\section*{Ortho and para weights of $\mathrm{D_2}$ from exchange symmetry}

Taking the exchange sign from the whole atom instead of the nucleus gives the wrong weights for $\mathrm{D_2}$: even $J$ to odd $J$ as $1:2$ in place of $2:1$.

\subsection*{Premises}

The molecule is neutral and has two identical nuclei of spin $I$, mass number $A$ and charge number $Z$. For the deuteron $I=1$, $A=2$, $Z=1$. Take a $^1\Sigma_g^+$ electronic state, the Born--Oppenheimer separation, and nuclear spins that are coupled to nothing else:
\begin{equation}
\Psi=\psi_{\rm el}(\mathbf r;\mathbf d)\,f(d)\,Y_{JM}(\hat{\mathbf d})\,\chi .
\label{eq:product}
\end{equation}
Here $\mathbf d$ points from nucleus 2 to nucleus 1, and $\mathbf r$ stands for all electron positions, measured from the midpoint along space-fixed axes. Electron spin labels are suppressed. The factor $f$ is vibrational, $Y_{JM}$ is rotational, and $\chi$ is the nuclear spin state. The weight $g_J$ is the number of nuclear spin states allowed for given $J$ and $M$.

By the spin--statistics theorem, exchanging two identical particles multiplies $\Psi$ by $+1$ for integer spin and by $-1$ for half-integer spin. Exchanging all constituents of two identical composites of $N$ fermions each gives $(-1)^N$.

Each nucleus has $n=2I+1$ spin states. Of the $n^2$ products $|m_1m_2\rangle$, the $n$ with $m_1=m_2$ are symmetric. Each of the $n(n-1)/2$ pairs with $m_1\ne m_2$ gives one symmetric and one antisymmetric combination. The totals are
\begin{equation}
n_{\rm s}=\frac{n(n+1)}{2}=(I+1)(2I+1),\qquad
n_{\rm a}=\frac{n(n-1)}{2}=I(2I+1).
\label{eq:count}
\end{equation}
Write $\epsilon=+1$ for symmetric $\chi$ (ortho) and $\epsilon=-1$ for antisymmetric $\chi$ (para). For $I=1$, $n_{\rm s}=6$ and $n_{\rm a}=3$.

\subsection*{The wrong attempt}

\textbf{One of the following lines is false, and so is the answer.}

A deuterium atom contains a proton, a neutron and an electron. Three fermions make a fermion, so under exchange of the atoms
\begin{equation}
P_{\rm at}\Psi=-\Psi .
\tag{W1}
\end{equation}
Exchanging the nuclei reverses $\mathbf d$ and swaps the nuclear spins. The rotational factor gains $(-1)^J$, the spin factor gains $\epsilon$, and the rest is unchanged:
\begin{equation}
P_{\rm nuc}\Psi=\epsilon(-1)^J\,\Psi .
\tag{W2}
\end{equation}
``The atoms are fermions, so this exchange must change the sign'':
\begin{equation}
P_{\rm nuc}\Psi=-\Psi .
\tag{W3}
\end{equation}
Then $\epsilon(-1)^J=-1$. Even $J$ takes the antisymmetric spin states and odd $J$ the symmetric ones. With the superscript w marking results of this attempt,
\begin{equation}
g^{\rm w}_{\rm even}:g^{\rm w}_{\rm odd}=3:6=1:2
\qquad\text{(wrong).}
\tag{W4}
\end{equation}

\subsection*{The symptom}

Test the retained states against the starting line (W1). Exchanging the atoms means exchanging the nuclei and also the two electrons, positions and spins:
\begin{equation}
P_{\rm at}=P_{\rm nuc}P_{\rm el}.
\label{eq:factor}
\end{equation}
The Pauli principle requires $P_{\rm el}\Psi=-\Psi$. Every state retained in (W4) therefore obeys
\begin{equation}
P_{\rm at}\Psi=(-1)(-1)\Psi=+\Psi .
\end{equation}
The attempt starts from fermionic atoms and ends with states that are symmetric under their exchange. Together with (W1) this forces $\Psi=0$.

The $J=0$ level shows the clash directly. Its spatial factors are symmetric, the electron singlet is antisymmetric, and the attempt assigns it an antisymmetric $\chi$. The product is symmetric.

Counting states does not expose the slip: the wrong weights add up to $n^2=9$, as do the right ones.

\subsection*{The faulty line}

Lines (W1) and (W2) are true. The fault is (W3): its operator moves the nuclei and leaves the electrons in place, but its sign belongs to an operator that moves both.

A neutral atom has $A$ nucleons and $Z$ electrons. With $P_{\rm el}$ exchanging $Z$ pairs of electrons, the three eigenvalues on a physical state are
\begin{equation}
P_{\rm at}:\ (-1)^{A+Z},\qquad
P_{\rm el}:\ (-1)^{Z},\qquad
P_{\rm nuc}:\ (-1)^{A}.
\end{equation}
The slip thus inserts a spurious factor $(-1)^Z$. It interchanges the even and odd weights for odd $Z$, as in deuterium, and goes unnoticed for even $Z$.

\subsection*{The mended derivation}

A nucleus of $A$ spin-$\tfrac12$ nucleons has integer $I$ for even $A$ and half-integer $I$ for odd $A$. Replace (W3) by
\begin{equation}
P_{\rm nuc}\Psi=\eta\,\Psi,\qquad \eta=(-1)^A=(-1)^{2I}.
\label{eq:eta}
\end{equation}
Now establish (W2) factor by factor in \eqref{eq:product}.

\emph{Electronic factor.} A $\Sigma$ function is carried along with the axis, so a joint rotation of $\mathbf r$ and $\mathbf d$ leaves it unchanged. Their joint inversion is a half turn about a line normal to $\mathbf d$, combined with a reflection in the plane normal to that line. This plane contains $\mathbf d$, so the reflection gives $+1$ for a $\Sigma^+$ state. Applying the joint inversion and then the $g$ symmetry,
\begin{equation}
\psi_{\rm el}(\mathbf r;-\mathbf d)=\psi_{\rm el}(-\mathbf r;\mathbf d)=\psi_{\rm el}(\mathbf r;\mathbf d).
\end{equation}

\emph{Other factors.} The vibrational function depends on the length $d$ and is unchanged. The spherical harmonic obeys $Y_{JM}(-\hat{\mathbf d})=(-1)^JY_{JM}(\hat{\mathbf d})$. The spin state gives $\epsilon$.

Equations (W2) and \eqref{eq:eta} require $\epsilon=\eta(-1)^J$. With \eqref{eq:count},
\begin{equation}
g_J=\tfrac12\left[n^2+\eta(-1)^J n\right],
\end{equation}
and hence
\begin{equation}
\frac{g_{\rm odd}}{g_{\rm even}}=
\begin{cases}
(I+1)/I, & \text{fermion nuclei (half-integer } I),\\[2pt]
I/(I+1), & \text{boson nuclei (integer } I).
\end{cases}
\end{equation}
For $I=0$ the odd levels are absent. The deuteron is a boson, so ortho-$\mathrm{D_2}$ has even $J$, para-$\mathrm{D_2}$ has odd $J$, and
\begin{equation}
\boxed{g_{\rm even}:g_{\rm odd}=6:3=2:1 .}
\end{equation}
The whole-atom argument agrees once the electrons are counted. Equations \eqref{eq:factor}, (W1) and (W2) give $-\epsilon(-1)^J=-1$, which is again $\epsilon=(-1)^J$.

\subsection*{Size of the error}

Take an ideal gas of rigid rotors with $E_J=k_B\theta\,J(J+1)$, and let ortho and para forms be in equilibrium. Define
\begin{equation}
Q_{\rm even,\,odd}=\sum_{J\ \rm even,\,odd}(2J+1)\,e^{-\theta J(J+1)/T}.
\end{equation}
The rotational partition functions, nuclear spin included, are
\begin{equation}
q=6Q_{\rm even}+3Q_{\rm odd},\qquad
q^{\rm w}=3Q_{\rm even}+6Q_{\rm odd}.
\end{equation}
The fractions of molecules with odd $J$ are $x=3Q_{\rm odd}/q$ and $x^{\rm w}=6Q_{\rm odd}/q^{\rm w}$. The sums cancel in
\begin{equation}
\frac{x^{\rm w}/(1-x^{\rm w})}{x/(1-x)}=4 .
\end{equation}
The odd-to-even population ratio is four times too large at every temperature, whatever the value of $\theta$. With $R$ the gas constant, the error in the molar free energy is
\begin{equation}
\Delta F=F^{\rm w}-F=-RT\ln\frac{q^{\rm w}}{q}.
\end{equation}

For numbers, use a model rotor with an assumed rotational constant $\tilde B=30\ \mathrm{cm^{-1}}$, so that $\theta=hc\tilde B/k_B=43.2$ K. The values below belong to this model.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $x$ & $x^{\rm w}$ & $q^{\rm w}/q$ & $\Delta F$ (J/mol)\\
\hline
20 & 0.020 & 0.074 & 0.529 & 105.7\\
50 & 0.206 & 0.509 & 0.809 & 88.0\\
100 & 0.322 & 0.655 & 0.982 & 14.9\\
300 & 0.333 & 0.667 & 1.000 & 0\\
\hline
\end{tabular}
\end{center}

\emph{High temperature.} For $T\gg\theta$ each sum, having step 2 in $J$, approaches half the integral:
\begin{equation}
Q_{\rm even},\,Q_{\rm odd}\simeq\frac12\int_0^\infty(2J+1)\,e^{-\theta J(J+1)/T}\,dJ=\frac{T}{2\theta}.
\end{equation}
Both $q$ and $q^{\rm w}$ approach $9T/(2\theta)$, so the free energy hides the slip. The composition does not: $x\to1/3$, whereas $x^{\rm w}\to2/3$.

The two plateaus, a factor of two apart, are nearly reached by 100 K when the equilibrium fractions $x$ and $x^{\rm w}$ are plotted against $T$ for the model rotor with $\theta=43.2$ K. On cooling, both fractions fall steeply near $T=\theta$ and tend to zero, with $x^{\rm w}$ above $x$ at every temperature.

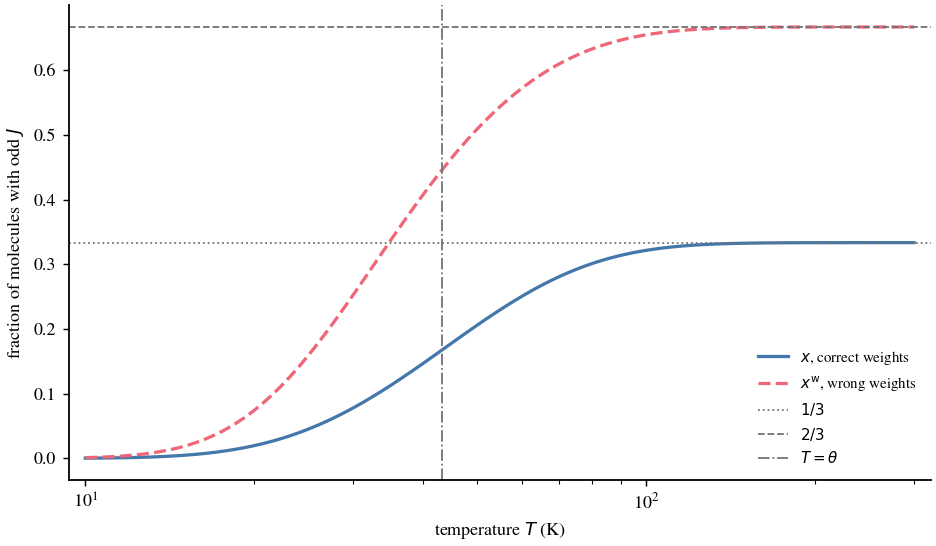

\emph{Low temperature.} For $T\to0$, $Q_{\rm even}\to1$ and $Q_{\rm odd}\to0$. The molar entropy of rotation and nuclear spin tends to $R\ln6$, whereas the attempt gives $R\ln3$. The error is $-R\ln2=-5.76$ J/(mol K).

\emph{Frozen composition.} Equilibrate the gas at $T\gg\theta$, then cool it to $T\ll\theta$ with ortho--para conversion blocked. The odd-$J$ molecules collect in $J=1$, each with energy $2k_B\theta$. The molar rotational energy released on their later conversion to $J=0$ is
\begin{equation}
U=\tfrac13\cdot2R\theta=\tfrac23R\theta,\qquad
U^{\rm w}=\tfrac23\cdot2R\theta=\tfrac43R\theta .
\end{equation}
The model gives 239 J/mol. The wrong attempt gives 479 J/mol, twice as much.